# How much iodine can silver face before AgI condenses?

Consider $\mathrm{M(s)}+\tfrac n2\mathrm{X_2(g)}\rightarrow\mathrm{MX}_n\mathrm{(cond)}$. The premises are pure bulk phases, ideal gases, local equilibrium and $\mathrm{MX}_n$ as the one halide. Here $p$ is the partial pressure of $\mathrm{X_2}$ at the surface, and $p^\circ=$ 10⁵ Pa. Formation quantities are per mole of $\mathrm{MX}_n$, from $\mathrm{X_2}$ **vapour**.

## The ceiling

The reaction free energy is
$$\Delta_rG=\Delta G_f^\circ(\mathrm{cond})-\tfrac n2RT\ln(p/p^\circ).$$
Condensate has no driving force to form if $\Delta_rG\ge0$, that is, if
$$p\le p^*=p^\circ\exp\!\left[\frac{2\Delta G_f^\circ(\mathrm{cond})}{nRT}\right].$$

## Dimensional analysis

Write $\Delta G_f^\circ(\mathrm{cond})=-h+Ts$, with $h,s>0$ held constant. Dimensions allow $p^*/p^\circ=F(h/RT,\,s/R,\,n)$. Equilibrium fixes $F$:
$$\frac{p^*}{p^\circ}=e^{B-A},\qquad A=\frac{2h}{nRT},\quad B=\frac{2s}{nR}.$$

**Predict:** does heating raise or lower the ceiling?

It raises it: $A$ falls while $B$ stays fixed.

## Regimes and crossovers

For small $A$ or $B$, expand the exponential. When one of them dominates, factor it out of the logarithm. Each row varies one parameter and holds the others fixed.

The last column is for a model of silver and AgI: $n=1$, $T=$ 700 K, with assumed $h=$ 90 kJ/mol and $s=$ 60 J/(mol K).

| Parameter | Small | Large | Crossovers, small side first | Model values |
|---|---|---|---|---|
| $h$ | $p^*/p^\circ\simeq e^B(1-A)$ | $\ln(p^*/p^\circ)=-A(1-Ts/h)$ | $nRT/2$; $Ts$ | 2.91; 42 kJ/mol |
| $s$ | $p^*/p^\circ\simeq e^{-A}(1+B)$ | $\ln(p^*/p^\circ)=B[1-h/(Ts)]$ | $nR/2$; $h/T$ | 4.16; 129 J/(mol K) |
| $T$ | $\ln(p^*/p^\circ)=-A(1-Ts/h)$ | $p^*/p^\circ\simeq e^B(1-A)$ | $h/s$; $2h/(nR)$ | 1500; 2.16 × 10⁴ K |
| $n$ | $p^*/p^\circ=e^{B-A}$, kept whole | $p^*/p^\circ\simeq1+B-A$ | $2\lvert h-Ts\rvert/(RT)$ | 16.5 |

The large-$T$ entry is the mathematical limit at constant $h$ and $s$. At $T=h/s$, $A=B$ and the ceiling equals $p^\circ$.

## What leaves as vapour?

Let $P$ be the pressure of gaseous $\mathrm{MX}_n$. Equilibrium with the metal gives
$$\frac{P}{p^\circ}=\left(\frac p{p^\circ}\right)^{n/2}\exp\!\left[-\frac{\Delta G_f^\circ(\mathrm{gas})}{RT}\right].$$
Insert $p=p^*$:
$$\frac{P}{p^\circ}=\exp\!\left[-\frac{\Delta G_f^\circ(\mathrm{gas})-\Delta G_f^\circ(\mathrm{cond})}{RT}\right]=\frac{P_{\rm sat}}{p^\circ}.$$
So the product reaches saturation exactly at the ceiling.

**Predict:** for $n=1$, what is $P$ at $p=p^*/4$?

It is $P_{\rm sat}/2$, because below the ceiling
$$P=P_{\rm sat}(p/p^*)^{n/2}.$$
Just below it, $p=p^*(1-\varepsilon)$ gives $P/P_{\rm sat}\simeq1-n\varepsilon/2$. Above it, equilibrium with condensed halide pins $P=P_{\rm sat}$. The logarithmic slope therefore changes from $n/2$ to zero at $p^*$.

## Numbers for the model

The model has $A=$ 30.9 and $B=$ 14.4, so
$$p^*=0.00686\ \text{Pa}.$$
With an assumed vaporisation free energy $\Delta G_f^\circ(\mathrm{gas})-\Delta G_f^\circ(\mathrm{cond})=$ 90 kJ/mol at this temperature, $P_{\rm sat}=$ 0.0192 Pa.

**Predict:** does iodine at $p=$ 0.001 Pa leave the silver free of condensed AgI?

In the model it does, since $p<p^*$. The AgI vapour pressure is then 0.00734 Pa, a fraction 0.382 of saturation.

Iodine pressure $p$ is varied in the plot of the AgI vapour pressure $P$, with $T=$ 700 K, $h=$ 90 kJ/mol, $s=$ 60 J/(mol K) and the vaporisation free energy of 90 kJ/mol held fixed. Iodine pressure below $p^*$ sets $P$, which rises with logarithmic slope 1/2; above $p^*$, condensed AgI holds $P$ at $P_{\rm sat}$.

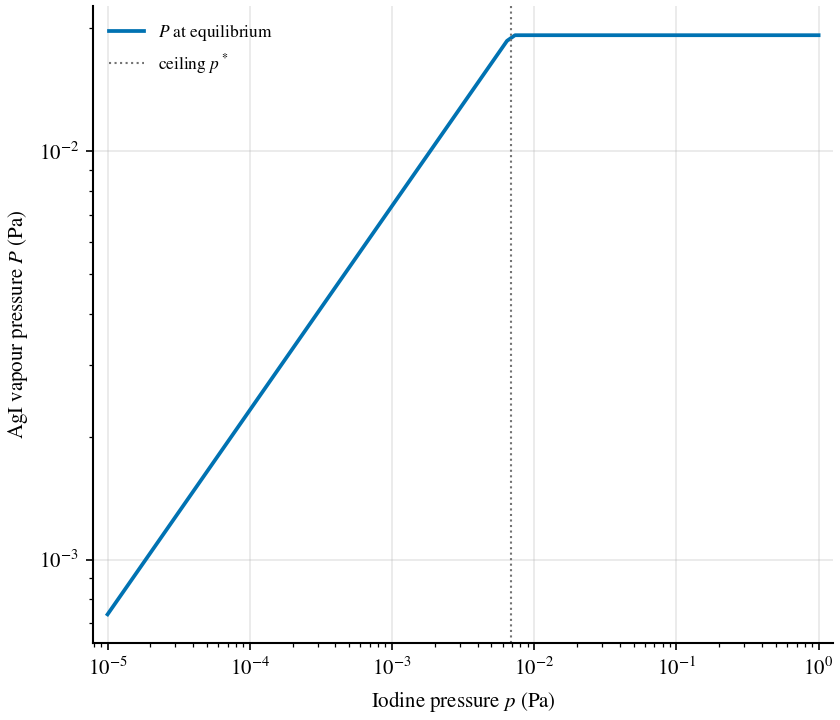

